# Surface-to-bulk crossover in hydrogen permeation through a palladium-copper foil

**Student:** A palladium-copper foil purifies hydrogen by letting it through as dissolved atoms. Why not write down Sieverts flow, proportional to $\sqrt p/l$, and stop there?

**Lecturer:** Because that law assumes that the gas and the metal just beneath the surface are in equilibrium. A net flux requires a departure from equilibrium at each face. Let us keep the faces in the balance and derive when Sieverts flow follows.

## Premises and conventions

**Lecturer:** The foil has thickness $l$ and a uniform, constant temperature. Hydrogen at pressure $p$ touches the face $x=0$, and the face $x=l$ looks into vacuum. The state is steady. The dissolved hydrogen is dilute, with atomic concentration $C(x)$ and constant atomic diffusivity $D$.

Both faces are alike. Molecules dissociate and enter at the rate $k_a p$ per area. Atoms recombine and leave at the rate $k_d C^2$ per area, with $C$ taken just beneath the face. Both rates count **molecules**, and so does the flux $J$.

**Student:** Does it matter whether I count atoms or molecules?

**Lecturer:** It fixes a factor of 2. Each molecule supplies two atoms, so the atomic flux through the metal is $2J$.

## The three balances

**Lecturer:** Write $C_1=C(0)$ and $C_2=C(l)$. At the upstream face, the net entry is dissociation minus recombination:

$$J=k_a p-k_d C_1^2. \tag{1}$$

In the metal, a steady state without sources makes the atomic flux $-D\,dC/dx$ independent of $x$. With constant $D$ the profile is a straight line, and

$$2J=\frac{D\,(C_1-C_2)}{l}. \tag{2}$$

At the downstream face no gas returns, so

$$J=k_d C_2^2. \tag{3}$$

**Student:** Couldn't I set $C_2=0$, since there is vacuum behind the foil?

**Lecturer:** Then (3) would give $J=0$. Atoms must be present beneath the downstream face in order to recombine. The positive root of (3) is $C_2=\sqrt{J/k_d}$, and (2) then gives

$$C_1=\sqrt{\frac{J}{k_d}}+\frac{2lJ}{D}
=\sqrt{\frac{J}{k_d}}\left(1+\frac{2l\sqrt{k_dJ}}{D}\right).$$

Square this, multiply by $k_d$ and insert it in (1):

$$\boxed{\,k_a p=J\left\{1+\left[1+\frac{2l\sqrt{k_d J}}{D}\right]^2\right\}\,} \tag{4}$$

**Student:** This is an implicit equation. How do I know that it picks out one flux?

**Lecturer:** For $J\ge 0$ the right side is continuous and strictly increasing, from zero without bound. Each $p>0$ therefore has exactly one solution $J>0$.

## The two limits

**Lecturer:** Define two dimensionless quantities,

$$u=\frac{2l\sqrt{k_dJ}}{D},\qquad G=\frac{4l^2k_ak_d\,p}{D^2}.$$

By (2) and (3), $u=(C_1-C_2)/C_2$: it compares the concentration drop across the metal with the concentration needed for recombination. Multiplying (4) by $4l^2k_d/D^2$ gives

$$G=u^2\left[1+(1+u)^2\right]=u^4+2u^3+2u^2. \tag{5}$$

Now compare $J$ with two reference fluxes:

$$J_S=\frac{k_a p}{2},\qquad
J_B=\frac{D}{2l}\sqrt{\frac{k_a p}{k_d}}.$$

From (4), and from $J/J_B=u^2/\sqrt G$ with (5),

$$\frac{J}{J_S}=\frac{2}{1+(1+u)^2},\qquad
\frac{J}{J_B}=\frac{1}{\sqrt{1+2/u+2/u^2}}. \tag{6}$$

As $G\to0$, $u\to0$ and $J/J_S\to1$. As $G\to\infty$, $u\to\infty$ and $J/J_B\to1$. The first limit is surface control, and the second is Sieverts flow.

**Student:** Why is there a one-half in the surface limit? I would expect every dissociated molecule to get through.

**Lecturer:** When $u\to0$, the concentrations beneath the two faces become equal. The faces are alike, so they release molecules at equal rates. Half of the entering hydrogen returns upstream and half leaves downstream.

**Student:** And where is the Sieverts constant in the other limit?

**Lecturer:** Set the net rate at a face to zero: $k_a p=k_d C^2$. This gives the equilibrium concentration $C=S\sqrt p$ with $S=\sqrt{k_a/k_d}$. Hence $J_B=DS\sqrt p/(2l)$, where the 2 again converts atoms to molecules.

**Student:** To reach large $G$ I would raise the pressure. Won't that break the premise of dilute hydrogen?

**Lecturer:** You can raise $l$ at fixed $p$ instead, because $G\propto l^2p$. Equation (1) with $J>0$ gives $C_1<S\sqrt p$, so the concentration stays below a bound that does not depend on $l$.

## Locating the crossover

**Lecturer:** Setting $J_S=J_B$ gives $\sqrt{p}=D/(l\sqrt{k_ak_d})$, so the two limiting laws meet at

$$p_\times=\frac{D^2}{l^2k_ak_d},\qquad G=\frac{4p}{p_\times}. \tag{7}$$

**Student:** So the flux follows one law up to $p_\times$ and the other law above it?

**Lecturer:** No, both ratios in (6) are below 1 for every $u>0$, so the flux lies below both laws. At $p_\times$, where $G=4$, the root of (5) gives $J/J_S=J/J_B=$ 0.426.

The change of slope is gradual too. At fixed $l$, $D$, $k_a$ and $k_d$, we have $J\propto u^2$ and $p\propto G$. The local pressure exponent is therefore

$$n=\frac{d\ln J}{d\ln p}=\frac{2G}{u\,dG/du}
=\frac{u^2+2u+2}{2u^2+3u+2}. \tag{8}$$

Its derivative is

$$\frac{dn}{du}=-\frac{u^2+4u+2}{(2u^2+3u+2)^2}<0,$$

so $n$ falls steadily from 1 to $1/2$ as $u$ grows.

The flux $J$, divided by the value $J_\times=k_a p_\times/2$ that both limiting laws give at $p_\times$, is plotted against $p/p_\times$ at fixed $l$, $D$, $k_a$ and $k_d$, together with the two laws. The full result stays below both and bends gradually from the surface law towards Sieverts flow, with no kink at $p_\times$.

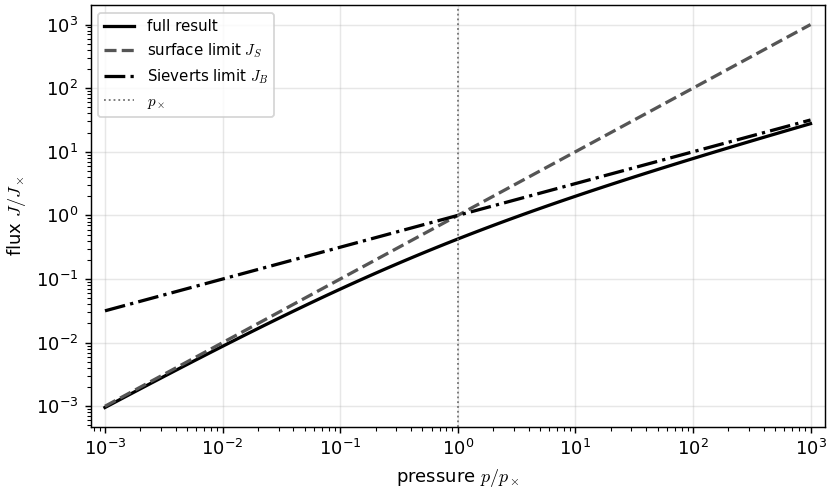

## What the sulfur changes

**Student:** Sulfur blocks the entry of hydrogen. Shouldn't I reduce $k_a$ and leave $k_d$ alone?

**Lecturer:** That would change $S=\sqrt{k_a/k_d}$, and a surface film would then alter the equilibrium solubility of the bulk metal. Let us count sites instead.

Assume that sulfur permanently covers a fraction $\theta$ of the sites on each face, at random and independently from site to site. Dissociation needs a pair of neighbouring unblocked sites, which has probability $(1-\theta)^2$. Recombination needs two hydrogen atoms on such a pair. Its rate is proportional to $(1-\theta)^2y^2$, where $y$ is the fraction of unblocked sites that hold hydrogen.

Assume further that $y\ll1$, that $y$ is in equilibrium with the metal beneath, so $y\propto C$, and that sulfur leaves the properties of unblocked sites unchanged. With the subscript 0 for clean faces,

$$k_a=(1-\theta)^2k_{a0},\qquad k_d=(1-\theta)^2k_{d0}. \tag{9}$$

The ratio $k_a/k_d$, and with it $S$ and $J_B$, is unchanged. The surface flux $J_S$ falls by the factor $(1-\theta)^2$. By (7), the crossover pressure rises:

$$p_\times=\frac{p_{\times0}}{(1-\theta)^4}.$$

**Student:** But the atoms enter through scattered openings. Is a one-dimensional profile still allowed?

**Lecturer:** It is a premise here: the blocked and open sites are mixed so finely that $C$ beneath each face is laterally uniform.

## A partly poisoned foil in numbers

**Lecturer:** Take a model palladium-copper foil with $l=$ 20 µm and hydrogen at $p=$ 100 kPa. The following parameters are assumed for the model, at its fixed operating temperature:

- $D=$ 10⁻⁸ m²/s
- $k_{a0}=$ 10⁻³ mol/(m² s Pa)
- $k_{d0}=$ 2.5 × 10⁻⁴ m⁴/(mol s)
- $\theta=$ 0.9 on both faces

Here the rates count moles of molecules, and $C$ counts moles of atoms.

For the poisoned foil, (9) gives $k_a=$ 1.00 × 10⁻⁵ mol/(m² s Pa) and $k_d=$ 2.50 × 10⁻⁶ m⁴/(mol s). Then $G=$ 40.0, and the positive root of (5) is $u=$ 2.00. The flux follows from $J=D^2u^2/(4l^2k_d)$. The same steps with $\theta=0$ give the clean foil.

| Quantity | Clean faces | Poisoned faces |
|---|---:|---:|
| $p_\times$ (Pa) | 1.00 | 1.00 × 10⁴ |
| $u$ | 24.6 | 2.00 |
| $J_S$ (mol/(m² s)) | 50.0 | 0.500 |
| $J_B$ (mol/(m² s)) | 0.158 | 0.158 |
| $J$ (mol/(m² s)) | 0.152 | 0.100 |
| $n$ | 0.510 | 0.625 |

**Student:** The surface flux $J_S$ drops by a factor of 100. Why does the actual flux drop by 34.1 percent?

**Lecturer:** With clean faces, $u$ is large and the metal carries most of the concentration drop. Poisoning raises the concentration needed at the downstream face and lowers the concentration supplied upstream. The drop left to drive diffusion shrinks, but $J_B$ stays the same. The model foil therefore delivers 0.100 mol/(m² s) of molecular hydrogen, which is 63.2 percent of its Sieverts flux.